Suppose a kagome lattice is to serve as an insulator with only its lowest band filled. In a nearest-neighbour tight-binding model, two settings are available: the hoppings $t_1$ and $t_2$ on the two kinds of triangle can be made unequal, or one of the three sites in each cell can be raised in energy by $\delta$. With equal hoppings and $\delta=0$, the lowest two bands, $E_1$ and $E_2$, touch at K. Each curve below relies mainly or wholly on one of the settings, and the strengths are chosen so that both give the same splitting at K.

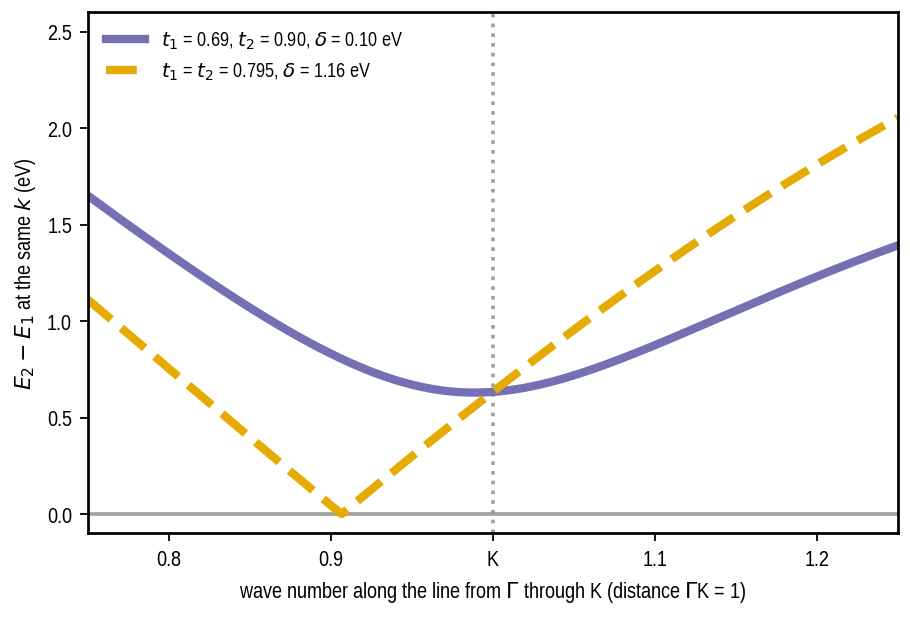

Follow the dashed curve from K towards $\Gamma$. It runs down to the zero line: raising one site has moved the touching point, not removed it. The lattice still has inversion symmetry, and on this line the two states that meet differ in their symmetry under exchange of the two unraised sites. They can therefore cross without mixing. However large the splitting at K, this material has no gap.

Unequal hoppings break inversion symmetry, and the solid curve stays clear of zero. Read the height of its minimum and divide by $t_2-t_1=0.21$ eV. The quotient is very nearly a whole number, and it is the design rule. For $\delta=0$ the rule is exact:

$$E_\text{gap}=3\,|t_1-t_2|.$$

The small $\delta$ in the solid curve shifts the minimum slightly off K but hardly changes its height.

For a gap of 0.45 eV, the hoppings must therefore differ by 0.15 eV. Keeping their mean at 0.795 eV gives $t_1=0.72$ eV and $t_2=0.87$ eV, with $\delta=0$.

If the purpose is instead a semimetal whose touching point sits away from K, choose the other setting: keep the hoppings equal and use $\delta$. The foot of the dashed V shows where $\delta=1.16$ eV places that point.